Dear colleague,

The width of the first charge transition of your dot measures the electron temperature $T_e$ of its reservoir, and the position of that transition carries a term due to the electron's spin. I derive both statements in a chain of problems, and in the last one I put in the numbers for your Si/SiGe dot.

\section*{Premises and conventions}

I take the reservoir to be a Fermi gas in equilibrium at temperature $T_e$ and chemical potential $\mu$. The dot has one orbital level of energy $\varepsilon$, which at zero magnetic field accepts an electron of either spin. The energy cost of a second electron is taken as infinite, so the dot is empty or singly occupied and its mean electron number $N$ lies between 0 and 1. A reservoir state at the energy of the level is occupied with probability
\begin{equation}
f=\frac{1}{1+\exp x},\qquad x=\frac{\varepsilon-\mu}{k_BT_e},
\end{equation}
where $k_B$ is Boltzmann's constant. With $e>0$ the elementary charge, a rising gate voltage $V_g$ lowers the level according to
\begin{equation}\label{gate}
\varepsilon-\mu=-\alpha e\,(V_g-V_0).
\end{equation}
The lever arm $\alpha$ is a positive pure number, and $V_0$ is the gate voltage at which the level meets the chemical potential. Both are taken as independent of gate voltage and temperature.

By weak coupling I mean that the level is treated as sharp and unshifted, with $\hbar\Gamma\ll k_BT_e$, and that tunnelling acts through golden-rule rates with one rate constant $\Gamma>0$ for both spins. Your charge sensor is assumed to cause no transitions and to give, after subtraction of its background, a signal linear in $N$. The derivative of that signal is then a constant times $dN/dV_g$, and the constant affects neither the width nor the centre of the line.

\section*{Problem 1. The stationary occupation}

Find $N$ from the tunnelling rates, and find the rate at which it settles.

\emph{Solution.} Let $P_0$ be the probability that the dot is empty, and $P_\nu$ the probability that it holds an electron of spin $\nu=\uparrow,\downarrow$. An electron can enter the empty dot if the matching reservoir state is filled, and it can leave if that state is vacant. Therefore
\begin{equation}
\frac{dP_\nu}{dt}=\Gamma fP_0-\Gamma(1-f)P_\nu .
\end{equation}
The sum over both spins, with $N=P_\uparrow+P_\downarrow=1-P_0$, is
\begin{equation}\label{rate}
\frac{dN}{dt}=2\Gamma f(1-N)-\Gamma(1-f)N .
\end{equation}
The factor 2 stands in the filling term because an empty dot can take either spin, whereas an occupied dot has one particular electron to lose. Spin flips inside the dot move probability between $P_\uparrow$ and $P_\downarrow$ and cancel in the sum, so they leave Eq.~\eqref{rate} unchanged.

Setting the time derivative to zero and using $f/(1-f)=\exp(-x)$ gives
\begin{equation}\label{occ}
\frac{N}{1-N}=2\exp(-x),\qquad N=\frac{2f}{1+f}=\frac{1}{1+\exp(x-\ln2)} .
\end{equation}
The rate constant has cancelled, so this holds even if $\Gamma$ varies with gate voltage. The temperature entered through $f$, so it is that of the reservoir electrons. The same $N$ follows from the grand canonical ensemble, in which the empty state has weight 1 and each spin state has weight $\exp(-x)$.

Equation~\eqref{rate} is linear in $N$. At fixed gate voltage a deviation from the stationary value thus decays exponentially at the rate $2\Gamma f+\Gamma(1-f)=\Gamma(1+f)$, which lies between $\Gamma$ and $2\Gamma$. From here on I assume that the gate voltage changes slowly on the time scale $1/\Gamma$, so that $N$ has its stationary value.

\section*{Problem 2. Line shape and width}

Find $dN/dV_g$, its height, its area and its full width at half maximum $W$.

\emph{Solution.} Define a thermal gate voltage $V_T$, a voltage $V_c$ and a scaled gate coordinate $y$ by
\begin{equation}\label{scale}
V_T=\frac{k_BT_e}{\alpha e},\qquad V_c=V_0-V_T\ln2,\qquad y=\frac{V_g-V_c}{V_T}.
\end{equation}
Equation~\eqref{gate} gives $x=-(V_g-V_0)/V_T$ and hence $y=\ln2-x$. The occupation becomes $N=n(y)$, with
\begin{equation}\label{np}
n(y)=\frac{1}{1+\exp(-y)},\qquad p(y)\equiv n'(y)=n(1-n)=\frac{1}{4\cosh^2(y/2)},
\end{equation}
where a prime denotes the derivative with respect to $y$. By the chain rule the line you record is
\begin{equation}\label{line}
\frac{dN}{dV_g}=\frac{p(y)}{V_T}=\frac{1}{4V_T\cosh^2[(V_g-V_c)/2V_T]} .
\end{equation}
It is symmetric about $V_c$, where it has the height $1/(4V_T)$, and it falls monotonically on either side. Its area is the total change of $N$, namely one electron.

The line is at half height where $\cosh^2(y/2)=2$. For positive $y$ this means $\cosh(y/2)=\sqrt2$ and $\sinh(y/2)=1$, whose sum is $\exp(y/2)=1+\sqrt2$. The two half-height points are therefore $y=\pm y_h$ with $y_h=2\ln(1+\sqrt2)$, and their separation in gate voltage is
\begin{equation}\label{width}
W=w\,\frac{k_BT_e}{\alpha e},\qquad w=4\ln(1+\sqrt2)\approx 3.525.
\end{equation}
Solving for the temperature gives your thermometer:
\begin{equation}\label{thermo}
T_e=\frac{\alpha eW}{wk_B}.
\end{equation}
The line depends on $T_e$ and $\alpha$ through their ratio, so you need $\alpha$ from a separate measurement, and a relative error in $\alpha$ produces the same relative error in $T_e$.

You can also read $W$ from the step before differentiating it. At half height $n(1-n)=1/8$, so $n=(1\pm1/\sqrt2)/2$. Thus $W$ is the gate interval over which $N$ rises from 0.146 to 0.854.

\section*{Problem 3. The centre of the line}

Locate the centre relative to the point $\varepsilon=\mu$, with its sign, and find a test of the displacement that needs no lever arm.

\emph{Solution.} The centre is at $y=0$, where $N=1/2$ and $x=\ln2$. The level energy $\varepsilon_c$ and the gate voltage at the centre therefore obey
\begin{equation}\label{centre}
\varepsilon_c-\mu=k_BT_e\ln2,\qquad V_c-V_0=-\frac{k_BT_e\ln2}{\alpha e}.
\end{equation}
The dot is half filled while its level is still above the chemical potential, so in a sweep towards positive gate voltage you pass the centre before you reach $V_0$.

The rates give the same answer. Half filling requires the filling rate $2\Gamma f$ to equal the emptying rate $\Gamma(1-f)$, which happens at $f=1/3$, above the chemical potential. At $V_g=V_0$ we have $f=1/2$ instead, and filling is twice as fast as emptying. There $N=2/3$ and $p=2/9$, so the line has already dropped to $8/9$ of its height.

Width and displacement are both proportional to $V_T$. Eliminating it between Eqs.~\eqref{width} and \eqref{centre} gives
\begin{equation}\label{locus}
V_c=V_0-\frac{\ln2}{w}\,W,\qquad \frac{\ln2}{w}\approx 0.197.
\end{equation}
A single trace cannot test this relation, because the displacement can be absorbed in the unknown $V_0$. If you record traces at several temperatures and plot $V_c$ against $W$, however, the points lie on a straight line whose intercept is $V_0$. Its slope contains neither the lever arm nor any temperature, so the test needs no calibration of either.

\section*{Problem 4. Valley states and a magnetic field}

Let the single electron have several states $j$ with energies $\varepsilon+\Delta_j$, where the offsets $\Delta_j$ are independent of gate voltage and temperature. Each state exchanges electrons with the reservoir at its own rate constant $\Gamma_j>0$, and there are no other transitions. What happens to the width and the centre?

\emph{Solution.} Let $f_j$ be the reservoir occupation at the energy of state $j$. Each state is connected to the empty dot and to nothing else, so its probability is stationary when $\Gamma_jf_jP_0=\Gamma_j(1-f_j)P_j$. Hence $P_j/P_0=\exp(-x-\Delta_j/k_BT_e)$, and the sum over states gives
\begin{equation}
\frac{N}{1-N}=G\exp(-x),\qquad G=\sum_j\exp\left(-\frac{\Delta_j}{k_BT_e}\right).
\end{equation}
This is Eq.~\eqref{occ} with the factor 2 replaced by $G$, which does not depend on gate voltage. The steps of Problem 2 go through with $y=\ln G-x$, so
\begin{equation}\label{general}
W=wV_T,\qquad V_c=V_0-V_T\ln G .
\end{equation}
The additional states move the line and leave its shape unchanged. Equation~\eqref{thermo} therefore holds without any knowledge of the $\Delta_j$.

To interpret the motion, let $q_j=\exp(-\Delta_j/k_BT_e)/G$ be the probability of state $j$ given that the dot is occupied. The derivative of $k_BT_e\ln G$ with respect to $T_e$ is $k_B\ln G+\sum_jq_j\Delta_j/T_e$. Since $-\ln q_j=\ln G+\Delta_j/k_BT_e$, we obtain
\begin{equation}\label{entropy}
\frac{dV_c}{dT_e}=-\frac{S}{\alpha e},\qquad S=-k_B\sum_jq_j\ln q_j .
\end{equation}
The centre thus drifts at a rate set by the entropy $S$ of the occupied dot. For two degenerate spin states $S=k_B\ln2$, in agreement with Eq.~\eqref{centre}.

Now take a model with two valley states separated by $E_v\ge0$, each split in a field $B$ by the Zeeman energy $E_Z=g\mu_BB$, where $g$ is the g-factor and $\mu_B$ the Bohr magneton. Let $\varepsilon$ be the mean energy of the lower spin pair. The four offsets are $\pm E_Z/2$ and $E_v\pm E_Z/2$, and their sum factorises:
\begin{equation}\label{valley}
G=2\cosh\left(\frac{E_Z}{2k_BT_e}\right)\left[1+\exp\left(-\frac{E_v}{k_BT_e}\right)\right].
\end{equation}
At zero field the upper valley adds $V_T\ln[1+\exp(-E_v/k_BT_e)]$ to the displacement $V_0-V_c$. This addition is smaller than $V_T\exp(-E_v/k_BT_e)$, because $\ln(1+z)<z$ for $z>0$, so Eq.~\eqref{centre} is recovered for $E_v\gg k_BT_e$. For $E_v=0$ the displacement is $V_T\ln4$. When both splittings are large compared with $k_BT_e$, the quantity $k_BT_e\ln G$ tends to $E_Z/2$, and the centre lies where the lowest state meets the chemical potential.

\section*{Problem 5. Gate noise and lock-in modulation}

Find the change of width, to lowest order, caused by slow noise on the gate and by the modulation with which you take the derivative.

\emph{Solution.} Let a random offset $\xi$ be added to $V_g$. I assume that it varies slowly compared with $1/\Gamma$, and that each data point averages over its whole distribution. That distribution is symmetric and independent of $V_g$, with variance $\sigma^2$ and a finite fourth moment. The recorded line is then $\bar p/V_T$, with
\begin{equation}\label{average}
\bar p(y)=\langle p(y+\xi/V_T)\rangle .
\end{equation}

A slow modulation $a\cos\phi$, with $\phi=\omega t$ and $\omega\ll\Gamma$, leads to an average of the same form. Put $b=a/V_T$. The in-phase first harmonic of $N$ has the amplitude
\begin{equation}\label{lockin}
A=\frac1\pi\int_0^{2\pi}n(y+b\cos\phi)\cos\phi\,d\phi
=\frac{2b}{\pi}\int_{-1}^{1}\sqrt{1-u^2}\;p(y+bu)\,du ,
\end{equation}
where the second form follows from integrating by parts and substituting $u=\cos\phi$. The weight $(2/\pi)\sqrt{1-u^2}$ has unit area and variance $1/4$. Hence $A/a$ is the line averaged as in Eq.~\eqref{average}, with $\sigma^2=a^2/4$. If noise and modulation are both present and independent, their variances add.

Write $s=\sigma/V_T$ and expand for small $s$ at a fixed shape of the distribution. The odd moments vanish, which leaves $\bar p=p+s^2p''/2+O(s^4)$. This function is even, so its maximum stays at $y=0$. Differentiating $p=n(1-n)$ gives
\begin{equation}
p'=p(1-2n),\qquad p''=p(1-6p).
\end{equation}
At the centre $p=1/4$ and $p''=-1/8$, so the height becomes $1/4-s^2/16$. At $y_h$ we have $p=1/8$, $p'=-1/(8\sqrt2)$ and $p''=1/32$. If the half-height point moves to $y_h+\delta$, then to order $s^2$
\begin{equation}
\frac18-\frac{\delta}{8\sqrt2}+\frac{s^2}{64}=\frac12\left(\frac14-\frac{s^2}{16}\right),
\end{equation}
whose solution is $\delta=3\sqrt2\,s^2/8$. The scaled full width grows by $2\delta$. Inserting the broadened width in Eq.~\eqref{thermo} gives you the apparent temperature
\begin{equation}\label{apparent}
T_{\mathrm{app}}=T_e\left[1+\frac{3\sqrt2}{4w}\left(\frac{\alpha e\sigma}{k_BT_e}\right)^2+O(s^4)\right].
\end{equation}
To this order both disturbances make the reservoir look hotter, and at fixed $\sigma$ the relative error grows as $1/T_e^2$ on cooling. Extrapolating the width linearly in $a^2$ to zero amplitude removes the part due to modulation and leaves the part due to noise.

\section*{Problem 6. Thermometry by counting}

Suppose that your sensor reports the charge, 0 or 1, without error, and that there is no gate noise or modulation. You take $M/2$ readings at each of two gate voltages $V_1<V_2$, at intervals long compared with $1/\Gamma$, so that they count as independent. Find $T_e$, its statistical error, and the best pair of voltages symmetric about the centre.

\emph{Solution.} By Eq.~\eqref{np} the quantity $L=\ln[N/(1-N)]$ equals $y$, so it is linear in gate voltage with slope $1/V_T$. Its values $L_1$ and $L_2$ at the two voltages give
\begin{equation}\label{count}
T_e=\frac{\alpha e\,(V_2-V_1)}{k_B(L_2-L_1)} .
\end{equation}
Both $V_0$ and $G$ have dropped out of the difference.

The fraction of occupied readings at one voltage estimates $N$ with the binomial variance $2N(1-N)/M=2p/M$. Since $dL/dN=1/p$, the variance of $L$ is $2/(Mp)$ to leading order for $Mp\gg1$. For points at $y=\pm y_0$ the difference $L_2-L_1$ has the value $2y_0$ and the variance $4/[Mp(y_0)]$. The relative standard error of the temperature is therefore
\begin{equation}\label{error}
\frac{\delta T_e}{T_e}=\frac{1}{y_0\sqrt{Mp(y_0)}}=\frac{2\cosh(y_0/2)}{y_0\sqrt M}.
\end{equation}
This expression diverges for $y_0\to0$ and for $y_0\to\infty$, and its derivative vanishes where $y_0\tanh(y_0/2)=2$. The left side of that condition rises monotonically from zero without bound, so there is one root, and it is the minimum. It lies at $y_0=2.399$, where the two occupations are 0.0832 and 0.917, and it gives $\delta T_e/T_e=1.51/\sqrt M$.

\section*{Problem 7. Your Si/SiGe dot}

Take a lever arm of 0.1 and a reservoir at 50 mK. Find (a) the line of the spin-degenerate level, (b) its displacement in the valley model, (c) the error from noise or modulation, and (d) the number of readings for a precision of 1\%.

\emph{Solution.} For the model dot I assume a rate constant $\Gamma$ of 1.0 × 10⁶~s$^{-1}$ and a modulation frequency $\omega/2\pi$ of 1000~Hz. Then $\hbar\Gamma/k_BT_e$ is 1.5 × 10⁻⁴ and $\omega/\Gamma$ is 0.0063, both small, as the premises require.

(a) The thermal energy $k_BT_e$ is 4.31~$\mu$eV, which makes $V_T$ equal to 43.1~$\mu$V. By Eq.~\eqref{width} the full width is 152~$\mu$V, or 3.04~$\mu$V for each millikelvin. The height of the line \eqref{line} is 5.80 electrons per millivolt. By Eq.~\eqref{centre} the level lies 2.99~$\mu$eV above the chemical potential at the centre, and $V_0-V_c$ is 29.9~$\mu$V. By Eq.~\eqref{entropy} the centre moves towards lower gate voltage by 0.597~$\mu$V for each millikelvin of warming.

How would your line change if the reservoir were colder or warmer? The figure shows Eq.~\eqref{line} against $V_g-V_0$ for the spin-degenerate level with lever arm 0.1, at 25, 50 and 100 mK. Each doubling of $T_e$ doubles the width and halves the height, and it also doubles the distance $V_T\ln2$ by which the centre lies below $V_0$, where the level meets the chemical potential.

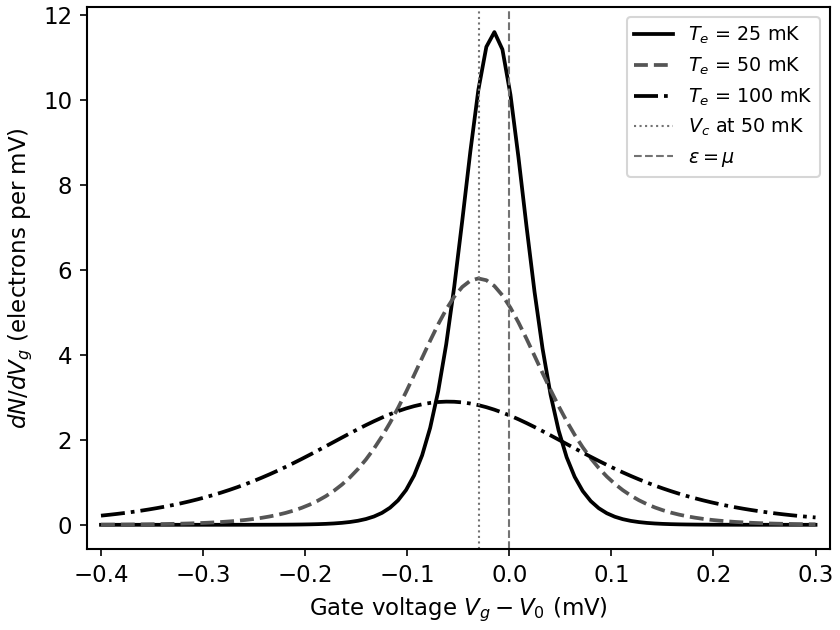

(b) The valley splittings and the field in the following table are assumed parameters, as is the g-factor of 2, so the entries belong to the model. They follow from Eqs.~\eqref{general} and \eqref{valley}.

\begin{center}
\begin{tabular}{cccc}
$E_v$ ($\mu$eV) & $B$ (T) & $G$ & $V_0-V_c$ ($\mu$V)\\
\hline
50 & 0 & 2.00 & 29.9\\
10 & 0 & 2.20 & 33.9\\
0 & 0 & 4 & 59.7\\
10 & 0.1 & 4.49 & 64.8
\end{tabular}
\end{center}

The width is 152~$\mu$V in every row. In the first row the displacement agrees with the pure spin value to better than one part in a thousand, whereas in the third it is twice that value.

(c) Assume either a modulation amplitude of 30~$\mu$V or Gaussian gate noise with a standard deviation of 15~$\mu$V. Both have $s=0.348$, and Eq.~\eqref{apparent} gives an apparent temperature of 51.82 mK for either. Solving numerically for the half-height points of the full averages gives 51.81 mK for the modulation, Eq.~\eqref{lockin}, and 51.77 mK for the noise, Eq.~\eqref{average}. Without noise, the lowest-order error reaches 1\% at a modulation amplitude of 15.7~$\mu$V.

(d) The best two gate voltages are separated by $2y_0V_T$, which is 207~$\mu$V. By Eq.~\eqref{error}, the temperature from Eq.~\eqref{count} has a relative standard error of 1\% after 2.3 × 10⁴ readings in all.

For your dot with lever arm 0.1, under the premises of Problems 1 to 3, a line of full width 152~$\mu$V thus means a reservoir at 50 mK, and its centre lies 29.9~$\mu$V below the gate voltage at which the level meets the chemical potential.

With best wishes